# Hole density of compensated Mg-doped (Al)GaN

## Question

A p-type nitride layer contains magnesium acceptors of concentration $N_A$ and compensating donors of concentration $N_D<N_A$. Derive the equilibrium hole density $p$ for non-degenerate holes. Find its limits and its response to doping and temperature, then evaluate it for a model layer of Al$_{0.2}$Ga$_{0.8}$N:Mg.

**Result to be shown**

$$p=\frac12\left\{-(N_D+K)+\sqrt{(N_D+K)^2+4(N_A-N_D)K}\right\},\qquad K=\frac{N_v}{g}\,e^{-E_A/kT}.$$

## Premises and conventions

Electron energies count upward. $E_v$ is the valence-band edge, $E_F$ the Fermi level, $k$ the Boltzmann constant and $T$ the temperature. All concentrations are per volume.

1. **Equilibrium and uniformity.** The layer is in thermal equilibrium. Composition, doping and polarisation are uniform, and the electric field is zero in the region considered.
2. **Valence band.** The band consists of isotropic parabolic branches that share the edge $E_v$. Each branch has two spin states per wavevector.
3. **Acceptors.** The centres are independent. Each is either negative, $A^-$, with one state, or neutral, $A^0$, with one bound hole in any of $g$ states of equal energy. The energy needed to turn $A^0$ into $A^-$ plus a free hole at the band edge is $E_A>0$.
4. **Donors.** Every compensating donor carries one positive elementary charge. The density of conduction electrons is set to zero.
5. **Non-degenerate holes.** The Fermi level lies above $E_v$ far enough that the Fermi function of the holes may be replaced by its Boltzmann form. Part (a) gives a bound on the resulting error.

## (a) Holes in the valence band

Take one branch with mass $m_i$. A hole at wavevector $q$ has energy $\varepsilon=\hbar^2q^2/2m_i$, measured downward from $E_v$. The states with energy below $\varepsilon$ fill a sphere of radius $q$ in wavevector space. With two spin states and a density of $1/(2\pi)^3$ wavevectors per volume, their number per volume is

$$\frac{2}{(2\pi)^3}\,\frac{4\pi q^3}{3}=\frac{q^3}{3\pi^2}=\frac{1}{3\pi^2}\left(\frac{2m_i\varepsilon}{\hbar^2}\right)^{3/2}.$$

Differentiation with respect to $\varepsilon$ gives the density of states of the branch. The branches add, so the sum has the same form with one density-of-states mass $m_h$:

$$D(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m_h}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon},\qquad m_h^{3/2}=\sum_i m_i^{3/2}.$$

A hole is a missing electron. The probability that the state at energy $E_v-\varepsilon$ is empty is therefore one minus the Fermi function,

$$f_h(\varepsilon)=\frac{1}{1+e^{y}},\qquad y=\frac{\varepsilon+E_F-E_v}{kT}.$$

By premise 5, $f_h$ is replaced by $e^{-y}$. The hole density becomes

$$p=e^{-(E_F-E_v)/kT}\int_0^\infty D(\varepsilon)\,e^{-\varepsilon/kT}\,d\varepsilon .$$

The integral follows from $\int_0^\infty\sqrt{\varepsilon}\,e^{-\varepsilon/kT}d\varepsilon=\tfrac{\sqrt\pi}{2}(kT)^{3/2}$. Inserting it and using $h=2\pi\hbar$ yields

$$p=N_v\,e^{-(E_F-E_v)/kT},\qquad N_v=2\left(\frac{2\pi m_hkT}{h^2}\right)^{3/2}. \tag{1}$$

**Bound on the Boltzmann step.** The difference between the two occupation functions is

$$e^{-y}-\frac{1}{1+e^{y}}=\frac{e^{-y}}{1+e^{y}}=e^{-y}f_h .$$

It is positive. Since $f_h<e^{-y}\le e^{-(E_F-E_v)/kT}$, it is also smaller than $e^{-y}\,e^{-(E_F-E_v)/kT}$. Integration over the band carries both inequalities over to the density. At fixed $E_F$, equation (1) thus overestimates the hole density by less than the fraction $e^{-(E_F-E_v)/kT}=p/N_v$ of its own value.

## (b) Charge state of the acceptors

The centre $A^-$ holds one electron more than $A^0$. Let $A^0$ have $n$ electrons and energy $E_0$, and let $A^-$ have $n+1$ electrons and energy $E_-$. In the grand canonical ensemble the statistical weights are

$$w_0=g\,e^{-(E_0-nE_F)/kT},\qquad w_-=e^{-[E_--(n+1)E_F]/kT}.$$

To ionise the acceptor, an electron is taken from the valence-band edge and placed on the centre. The energy balance is $E_--E_0-E_v=E_A$, so $E_--E_0=E_v+E_A$. The ratio of neutral to ionised acceptors is then

$$\frac{N_A^0}{N_A^-}=\frac{w_0}{w_-}=g\,e^{(E_v+E_A-E_F)/kT}. \tag{2}$$

The Fermi level is eliminated with equation (1), which states $e^{(E_v-E_F)/kT}=p/N_v$:

$$\frac{N_A^0}{N_A^-}=\frac{g\,p}{N_v}\,e^{E_A/kT}=\frac{p}{K},\qquad K=\frac{N_v}{g}\,e^{-E_A/kT}. \tag{3}$$

The quantity $K$ has the dimension of a concentration. It is the hole density at which half of the acceptors are ionised, since $p=K$ makes the ratio equal to one. The degeneracy $g$ divides $N_v$ because a larger number of neutral states favours the neutral centre.

Every acceptor is in one of the two charge states, so $N_A^0+N_A^-=N_A$. With equation (3),

$$N_A^-=\frac{N_A}{1+p/K}=\frac{N_AK}{K+p}. \tag{4}$$

## (c) Neutrality and the quadratic equation

Gauss's law reads $\nabla\cdot(\varepsilon_0\mathbf E+\mathbf P)=\rho$, where $\mathbf P$ is the total polarisation, including its spontaneous and piezoelectric parts, and $\rho$ is the charge density of carriers and ionised centres. By premise 1, $\mathbf E=0$ and $\mathbf P$ is uniform. The left side vanishes, hence $\rho=0$.

The positive charges are the holes and the donors. The negative charges are the ionised acceptors. Therefore

$$p+N_D=N_A^-=\frac{N_AK}{K+p}. \tag{5}$$

Multiplication by the positive quantity $K+p$ gives

$$(p+N_D)(p+K)=N_AK .$$

Expansion of the left side gives $p^2+(N_D+K)p+N_DK$. Collecting all terms on one side,

$$p^2+(N_D+K)\,p-K(N_A-N_D)=0. \tag{6}$$

## (d) Choice of the root

The product of the two roots of equation (6) is $-K(N_A-N_D)$. For $N_A>N_D$ it is negative, so the roots are real and have opposite signs. A density cannot be negative, and the positive root is the one with the plus sign before the square root:

$$\boxed{\,p=\frac12\left\{-(N_D+K)+\sqrt{(N_D+K)^2+4(N_A-N_D)K}\right\}\,} \tag{7}$$

This is the required result. If $N_A\le N_D$, the product of the roots is zero or positive while their sum $-(N_D+K)$ is negative. No positive root then exists, which shows where the condition $N_D<N_A$ enters.

When $4(N_A-N_D)K$ is small compared with $(N_D+K)^2$, equation (7) subtracts two nearly equal numbers. Multiplying and dividing by the sum of the square root and $N_D+K$ removes the subtraction:

$$p=\frac{2(N_A-N_D)K}{N_D+K+\sqrt{(N_D+K)^2+4(N_A-N_D)K}}. \tag{8}$$

## (e) Limits

**Complete ionisation.** For $K\to\infty$ at fixed doping, the ratio of the denominator of equation (8) to $K$ approaches two. Hence $p\to N_A-N_D$. For finite $K$, equation (4) gives $N_A^-<N_A$, and neutrality then requires $p<N_A-N_D$.

**Freeze-out with compensation.** For $K\to0$ at fixed $N_D>0$, the denominator of equation (8) approaches $2N_D$, so

$$\frac{p}{K}\to\frac{N_A-N_D}{N_D}. \tag{9}$$

**Freeze-out without compensation.** For $N_D=0$, equation (6) becomes $p^2+Kp=KN_A$. As $K\to0$, equation (8) gives

$$\frac{p}{\sqrt{KN_A}}\to1. \tag{10}$$

The two freeze-out laws differ in the power of $K$. With donors present, the number of ionised acceptors stays close to $N_D$ and $p$ is proportional to $K$. Without donors, each ionised acceptor is matched by one hole, and $p$ is proportional to $\sqrt K$.

**Linear estimate and its error.** Omitting $p^2$ in equation (6) gives the estimate

$$p_{\rm lin}=\frac{K(N_A-N_D)}{N_D+K}.$$

Equation (6) may also be written $p(p+N_D+K)=K(N_A-N_D)$. Division by $p(N_D+K)$ shows that

$$\frac{p_{\rm lin}}{p}=1+\frac{p}{N_D+K}. \tag{11}$$

The linear estimate is thus too high by the fraction $p/(N_D+K)$ of the hole density.

## (f) Response to doping and temperature

**Doping.** Differentiate equation (6) at fixed $T$, first with respect to $N_A$ and then with respect to $N_D$. The first derivative obeys

$$(2p+N_D+K)\frac{\partial p}{\partial N_A}-K=0,$$

and the second obeys

$$(2p+N_D+K)\frac{\partial p}{\partial N_D}+p+K=0.$$

Therefore

$$\frac{\partial p}{\partial N_A}=\frac{K}{2p+N_D+K},\qquad \frac{\partial p}{\partial N_D}=-\frac{p+K}{2p+N_D+K}. \tag{12}$$

The ratio of their magnitudes follows from equation (4):

$$\frac{|\partial p/\partial N_D|}{\partial p/\partial N_A}=\frac{p+K}{K}=\frac{N_A}{N_A^-}. \tag{13}$$

To first order, removing one donor raises the hole density as much as adding $N_A/N_A^-$ acceptors. The smaller the ionised fraction, the greater this advantage.

**Temperature.** Differentiation of equation (6) with respect to $K$ at fixed doping gives

$$(2p+N_D+K)\frac{\partial p}{\partial K}=N_A-N_D-p .$$

Multiply by $K/p$. Equation (6) supplies $K(N_A-N_D-p)=p(p+N_D)$, so the logarithmic slope is

$$s=\frac{\partial\ln p}{\partial\ln K}=\frac{p+N_D}{2p+N_D+K}. \tag{14}$$

Now let $\beta=1/kT$, and take $E_A$, $g$, $m_h$ and the doping as independent of temperature. Since $N_v\propto\beta^{-3/2}$,

$$-\frac{d\ln K}{d\beta}=E_A+\frac{3}{2\beta}=E_A+\frac32kT .$$

The local activation energy, defined as the negative slope of $\ln p$ against $1/kT$, is therefore

$$E_{\rm act}=-\frac{d\ln p}{d\beta}=s\left(E_A+\frac32kT\right). \tag{15}$$

As $T\to0$, both $K$ and $p$ tend to zero. For $N_D>0$, equation (14) gives $s\to1$ and $E_{\rm act}\to E_A$. For $N_D=0$, equation (10) shows that $K/p\to0$, so $s\to\tfrac12$ and $E_{\rm act}\to E_A/2$. 

## (g) Numerical illustration: model layer of Al$_{0.2}$Ga$_{0.8}$N:Mg

**Data.** The layer is held at $T=$ 300 K. The acceptor energy is $E_A=$ 250 meV, and the doping is $N_A=$ 2 × 10¹⁹ cm$^{-3}$ with $N_D=$ 10¹⁸ cm$^{-3}$. The density-of-states mass is assumed to be 1.5 free-electron masses, and the degeneracy ratio is assumed to be $g=$ 4. The results belong to this model layer.

**Step 1: density of states.** Equation (1) gives $N_v=$ 4.61 × 10¹⁹ cm$^{-3}$.

**Step 2: ionisation constant.** The exponent is $E_A/kT=$ 9.67. Equation (3) then gives $K=$ 7.28 × 10¹⁴ cm$^{-3}$.

**Step 3: hole density.** Equation (8), which equals equation (7), gives

$p=$ **1.36 × 10¹⁶ cm$^{-3}$**.

**Step 4: checks and derived quantities.**

| Quantity | Relation | Value |
|---|---|---|
| Ionised acceptor fraction | $K/(K+p)$ | 5.07 % |
| Fermi level above the band edge | $kT\ln(N_v/p)$ | 210 meV |
| Bound on the Boltzmann error at fixed $E_F$ | $p/N_v$ | 2.96 × 10⁻⁴ |
| Relative excess of the linear estimate | $p/(N_D+K)$ | 0.0136 |
| Acceptors equivalent to one removed donor | $N_A/N_A^-$ | 19.7 |
| Local activation energy | equation (15) | 285 meV |

The non-degenerate premise can be tested by keeping the full Fermi function in part (a). With $u=(E_F-E_v)/kT$, neutrality then reads

$$N_D+N_v\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t+u}}=\frac{N_A}{1+g\,e^{E_A/kT-u}} .$$

Its numerical solution gives a hole density that agrees with Step 3 to within one part in a thousand.

**Step 5: effect of compensation.** With the same acceptors and $N_D=0$, equation (8) gives 1.20 × 10¹⁷ cm$^{-3}$. The compensating donors of the model layer, which amount to 5 % of the acceptor concentration, thus lower the hole density by a factor of 8.83.

Step 5 is extended in the plot to a range of donor concentrations, with $T=$ 300 K, $E_A=$ 250 meV, $N_A=$ 2 × 10¹⁹ cm$^{-3}$ and the assumed mass and degeneracy held fixed. At small $N_D$ the hole density from equation (8) levels off near its uncompensated value, while the linear estimate lies far too high. At larger $N_D$ the hole density falls steeply and the two curves merge, as they nearly do at the model layer.

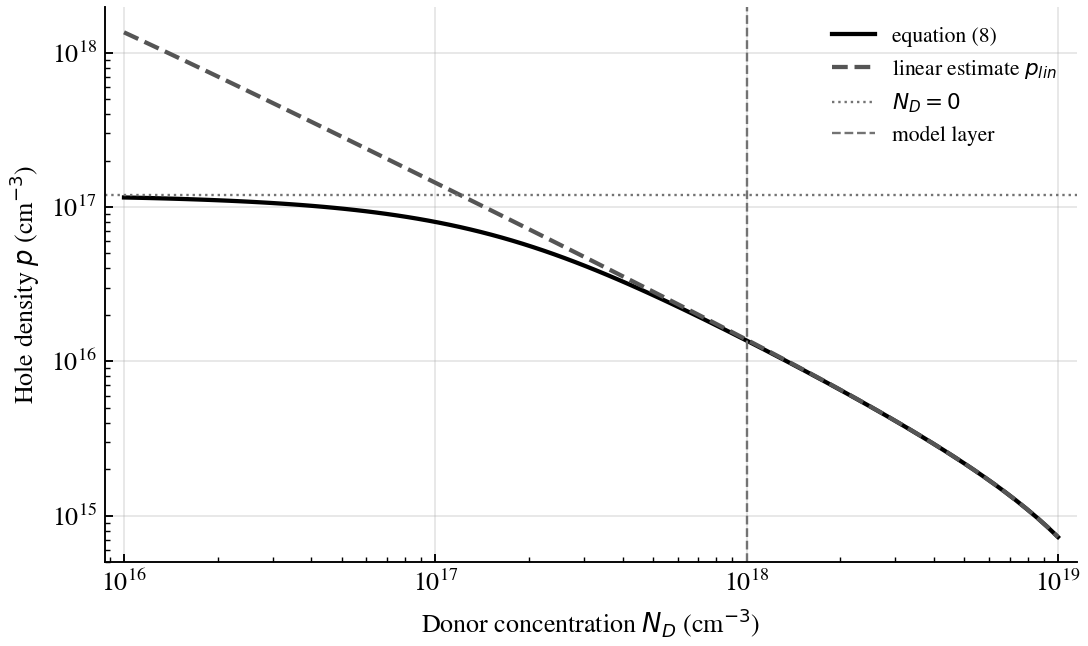

